A self-consistent calculation at half occupation yields the frontier level $\varepsilon_H$ and, through linear response, its slope $C=d\varepsilon_H/df$. Together they give a formula for the level at any other occupation $f$ of the frontier orbital:

$$\varepsilon_H(f)\simeq\varepsilon_H(\tfrac12)+C(\tfrac12)\,(f-\tfrac12).$$

For a one-dimensional model molecule passing from three to four electrons, treated with local exchange and no correlation, $C(\tfrac12)=0.473$ hartree. How far from half filling does the line serve? The figure shows what it leaves out, split by symmetry about the midpoint. The solid curve interpolates the computed levels and slopes.

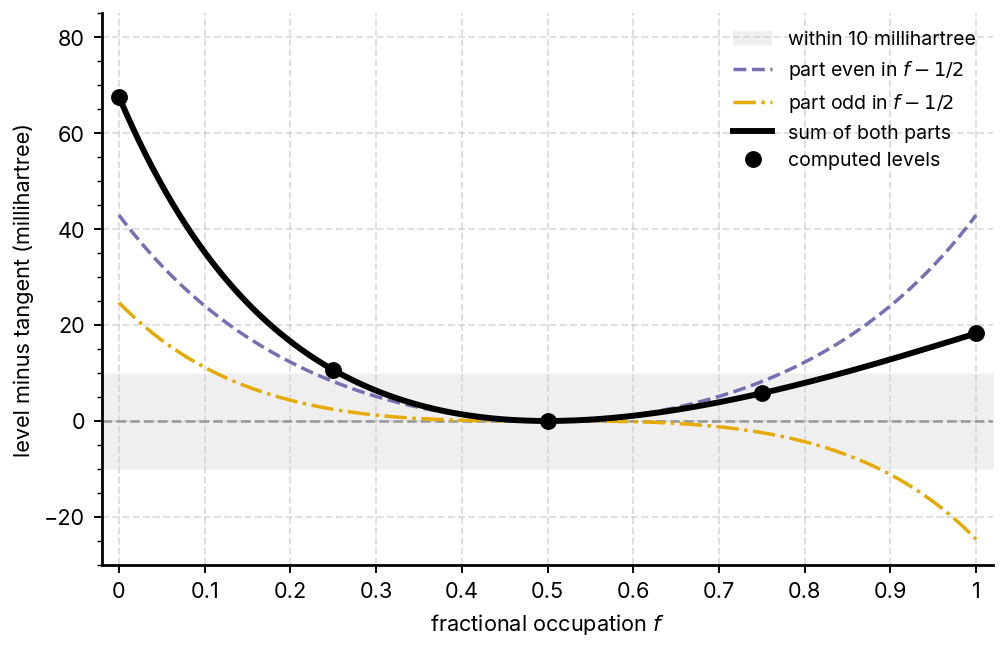

Let the tolerance be 10 millihartree, about 2% of the rise that the line predicts over the full interval. The solid curve stays inside the grey band from $f\approx0.26$ to $f\approx0.84$. The formula therefore reaches about 0.24 below half filling but 0.34 above it.

The dashed curve alone would give a symmetric window, from about 0.23 to 0.77. Compare the sign of the dash-dotted curve on the two sides of the midpoint: the odd part mainly shifts the window, and widens it only slightly.

The slopes show the origin of this shift. At $f=0.25$, $0.50$ and $0.75$, $C$ is 0.372, 0.473 and 0.514 hartree. Its increase is 0.101 over the first step and only 0.041 over the second, so the level bends away from its tangent more slowly on the side of higher occupation.

Outside the window, the outermost black points give the cost of extending the line to the integer limits, and show which limit is the safer one to extrapolate to. Neither meets the tolerance.

The range measures how well the line reproduces the levels of this approximate functional. For the exact functional, with an energy linear between the integers, the frontier level would not move with $f$ at all, and $C$ would vanish.